# Capacitance–voltage curve of a barrier with an interfacial layer and slow interface states

## Statement

A metal contacts a uniformly doped n-type semiconductor of donor density $N$ and permittivity $\varepsilon$ through an insulating layer of capacitance $C_i$ per unit area. Let $V_R$ be the reverse bias and $V_0$ the total potential drop at zero bias, counted from flat band. The measured small-signal capacitance divided by the contact area $A$ is called $C$, so that $1/C^2=(A/C_{\text{meas}})^2$.

**(a) No responding interface states.** If the charge of the interface states is constant,

$$\frac{1}{C^2}=\frac{1}{C_i^2}+\frac{2\,(V_0+V_R)}{q\varepsilon N}.$$

The slope against $V_R$ does not depend on $C_i$. The extrapolated line reaches zero at $V_R=-V_{\text{int}}$, with

$$V_{\text{int}}=V_0+\frac{q\varepsilon N}{2C_i^2}.$$

**(b) States that follow the dc bias but not the ac signal.** For a constant density $D_{it}$ of interface states per area and energy, put $C_{it}=q^2D_{it}$ and $C_s=\varepsilon/W$, where $W$ is the depletion width. The density inferred from the local slope is

$$N_{\text{app}}\equiv\frac{2}{q\varepsilon}\left[\frac{d(1/C^2)}{dV_R}\right]^{-1}=N\left[1+\frac{C_{it}}{C_i+C_s}\right].$$

## Premises and conventions

1. The elementary charge $q$ is positive. $V_R>0$ makes the metal negative relative to the semiconductor. All charges and capacitances below are per unit area.
2. The structure is planar. The depletion approximation holds: the charge density is $qN$ for $0<z<W$ and zero beyond, with $z$ measured from the interface into the semiconductor. There is no inversion charge, and $V_0+V_R>0$.
3. Charge inside the layer and dipole steps at its faces do not change with bias. The layer permittivity is constant.
4. The interface states exchange electrons with the semiconductor and not with the metal. Under dc bias the electron Fermi level is flat from the neutral semiconductor to the interface.
5. In case (b), each dc point is taken after the states have reached their steady occupation. The ac period is too short for this occupation to change, but long enough for the depletion edge to follow. Series resistance and ac leakage are absent.
6. $D_{it}$ is constant over the energies at which the occupation changes.

## Proof

### Step 1: the semiconductor

Poisson's equation with zero field at $z=W$ gives the field $-qN(W-z)/\varepsilon$. Integration gives the potential of the neutral bulk minus that of the interface:

$$\psi=\int_0^W\frac{qN(W-z)}{\varepsilon}\,dz=\frac{qNW^2}{2\varepsilon}.$$

The depletion charge is $Q_d=qNW$. Therefore

$$\frac{dQ_d}{d\psi}=\frac{qN}{qNW/\varepsilon}=\frac{\varepsilon}{W}=C_s.$$

### Step 2: the layer and the total drop

Let $Q_m$ be the charge on the metal. By Gauss's law, the potential drop from the semiconductor side of the layer to the metal is $-Q_m/C_i$ plus a constant from the fixed charges and dipoles. Charge neutrality makes $-Q_m$ equal to $Q_d+Q_{it}$ plus a constant, where $Q_{it}$ is the charge of the interface states.

Subtracting the flat-band values removes both constants. With $\Delta Q_{it}$ the change of $Q_{it}$ from flat band, the layer contributes $(Q_d+\Delta Q_{it})/C_i$. The total drop from flat band is $V_0$ at zero bias and grows by $V_R$ under reverse bias, so

$$V_0+V_R=\psi+\frac{Q_d+\Delta Q_{it}}{C_i}.\tag{1}$$

### Step 3: the small-signal capacitance

In both cases $Q_{it}$ is constant during the ac cycle. Hence $-dQ_m=dQ_d$, and the ac variation of (1) is $dV_R=d\psi+dQ_d/C_i$. Dividing by $dQ_d$ and using Step 1,

$$\frac1C=\frac{dV_R}{dQ_d}=\frac1{C_i}+\frac1{C_s}=\frac1{C_i}+\frac W\varepsilon.\tag{2}$$

### Step 4: case (a)

Here $\Delta Q_{it}=0$ under dc bias as well. Equation (1) becomes

$$V_0+V_R=\frac{qNW^2}{2\varepsilon}+\frac{qNW}{C_i}.$$

Multiplication by $2/(q\varepsilon N)$ gives

$$\frac{2(V_0+V_R)}{q\varepsilon N}=\frac{W^2}{\varepsilon^2}+\frac{2W}{\varepsilon C_i}.$$

The square of (2) is the right-hand side plus $1/C_i^2$. This is the line stated in (a). Setting $1/C^2=0$ in its extrapolation gives $V_{\text{int}}$.

### Step 5: the dc charge of the states

Measure the energy $E$ from the conduction-band edge at the interface. Relative to this edge, the Fermi level lies lower by $q\psi$ than at flat band. If $f_0(E)$ is the occupation at flat band, the occupation at band bending $\psi$ is $f_0(E+q\psi)$. The number of electrons lost per area is

$$D_{it}\int\left[f_0(E)-f_0(E+q\psi)\right]dE
=D_{it}\int_0^{q\psi}du\int\left[-f_0'(E+u)\right]dE
=D_{it}\,q\psi.$$

The inner integral equals 1 because the occupation falls from 1 to 0 across the energy range. Each lost electron adds a charge $+q$, for donor-like and acceptor-like states alike. Thus

$$\Delta Q_{it}=q^2D_{it}\psi=C_{it}\psi.$$

### Step 6: case (b)

Insertion into (1) gives the dc relation

$$V_0+V_R=\left(1+\frac{C_{it}}{C_i}\right)\frac{qNW^2}{2\varepsilon}+\frac{qNW}{C_i}.\tag{3}$$

Differentiate (3) and the square of (2) with respect to $W$, and write $W/\varepsilon=1/C_s$:

$$\frac{dV_R}{dW}=qN\left[\frac1{C_s}\left(1+\frac{C_{it}}{C_i}\right)+\frac1{C_i}\right]=qN\,\frac{C_i+C_s+C_{it}}{C_iC_s},$$

$$\frac{d(1/C^2)}{dW}=\frac2\varepsilon\left(\frac1{C_i}+\frac1{C_s}\right)=\frac2\varepsilon\,\frac{C_i+C_s}{C_iC_s}.$$

Their quotient is the slope along the dc sweep:

$$\frac{d(1/C^2)}{dV_R}=\frac{2}{q\varepsilon N}\,\frac{C_i+C_s}{C_i+C_s+C_{it}}.$$

The definition of $N_{\text{app}}$ now gives the result in (b). $\blacksquare$

## Consequences

**Apparent profile.** Since $dV_R/dW>0$, a larger reverse bias widens the depletion region and lowers $C_s$. For $C_{it}>0$, $N_{\text{app}}$ therefore rises with reverse bias towards $N(1+C_{it}/C_i)$, although the doping is uniform. The apparent depth $\varepsilon/C=W+\varepsilon/C_i$ exceeds the depletion width by a constant.

**Correction by a second frequency.** Suppose a capacitance $C_{LF}$ is measured at the same dc bias with a signal slow enough for the states to follow. Then $-dQ_m=(C_s+C_{it})\,d\psi$, and (1) gives

$$C_{LF}=\frac{C_i(C_s+C_{it})}{C_i+C_s+C_{it}}.$$

Hence $1-C_{LF}/C_i=C_i/(C_i+C_s+C_{it})$, while (2) gives $1-C/C_i=C_i/(C_i+C_s)$. The ratio of the two removes the effect of the states:

$$N=N_{\text{app}}\,\frac{1-C_{LF}/C_i}{1-C/C_i}.$$

## Numerical illustration: Au on oxidised n-GaAs

Consider a model diode at 300 K with $D_{it}=$ 10¹³ $\mathrm{cm^{-2}\,eV^{-1}}$ and $V_R=$ 1 V. The relative static permittivity of GaAs is 12.87 (compiled value, Rakita 2019). The assumed parameters are a donor density of 10¹⁷ $\mathrm{cm^{-3}}$, an oxide thickness of 2 nm, a relative oxide permittivity of 4, and $V_0=$ 0.9 V.

The layer and state capacitances are

- $C_i=$ 0.0177 $\mathrm{F\,m^{-2}}$,
- $C_{it}=$ 0.0160 $\mathrm{F\,m^{-2}}$.

Equation (3) is quadratic in $W$. With $a=1+C_{it}/C_i$ and $w_i=\varepsilon/C_i$, its positive root is

$$W=\frac1a\left[-w_i+\sqrt{w_i^2+\frac{2a\varepsilon(V_0+V_R)}{qN}}\,\right].$$

This gives $W=$ 116 nm, a band bending $\psi=$ 0.943 V and $C_s=$ 9.84 × 10⁻⁴ $\mathrm{F\,m^{-2}}$. The result in (b) then yields

$$\frac{N_{\text{app}}}{N}=1+\frac{C_{it}}{C_i+C_s},$$

which equals 1.86. The slope would therefore be read as a donor density of 1.86 × 10¹⁷ $\mathrm{cm^{-3}}$ in place of the assumed 10¹⁷ $\mathrm{cm^{-3}}$.

For the same $V_0$ and layer but no responding states, the slope would return the assumed density, and the voltage intercept would exceed $V_0$ by $q\varepsilon N/(2C_i^2)=$ 2.91 mV.

The reverse bias $V_R$ is varied in the plot of $1/C^2$ for the model diode, once without responding states and once with $D_{it}=$ 10¹³ $\mathrm{cm^{-2}\,eV^{-1}}$; the donor density 10¹⁷ $\mathrm{cm^{-3}}$, the oxide thickness 2 nm, its relative permittivity 4 and $V_0=$ 0.9 V are held fixed. The states make the curve markedly less steep, yet it still looks almost straight, so its shape gives little warning that the slope no longer returns the doping.

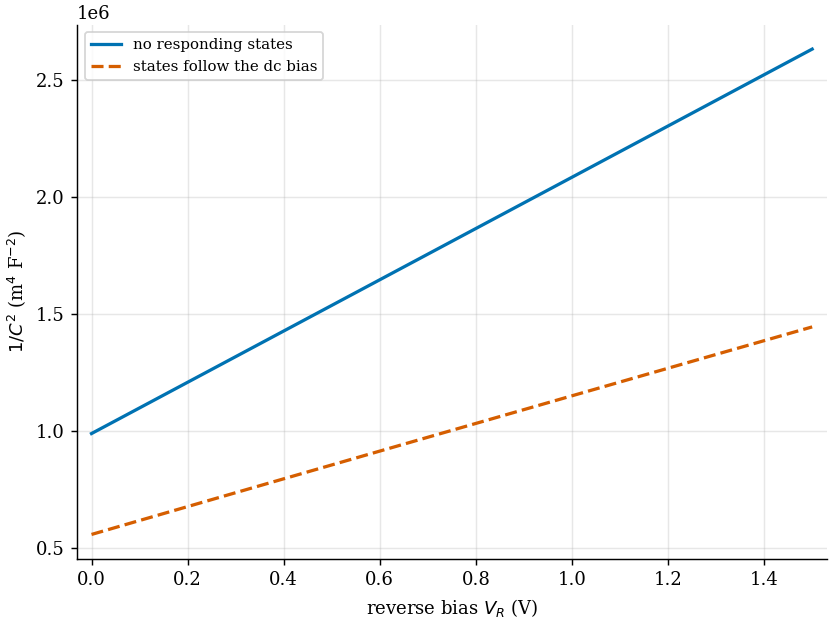

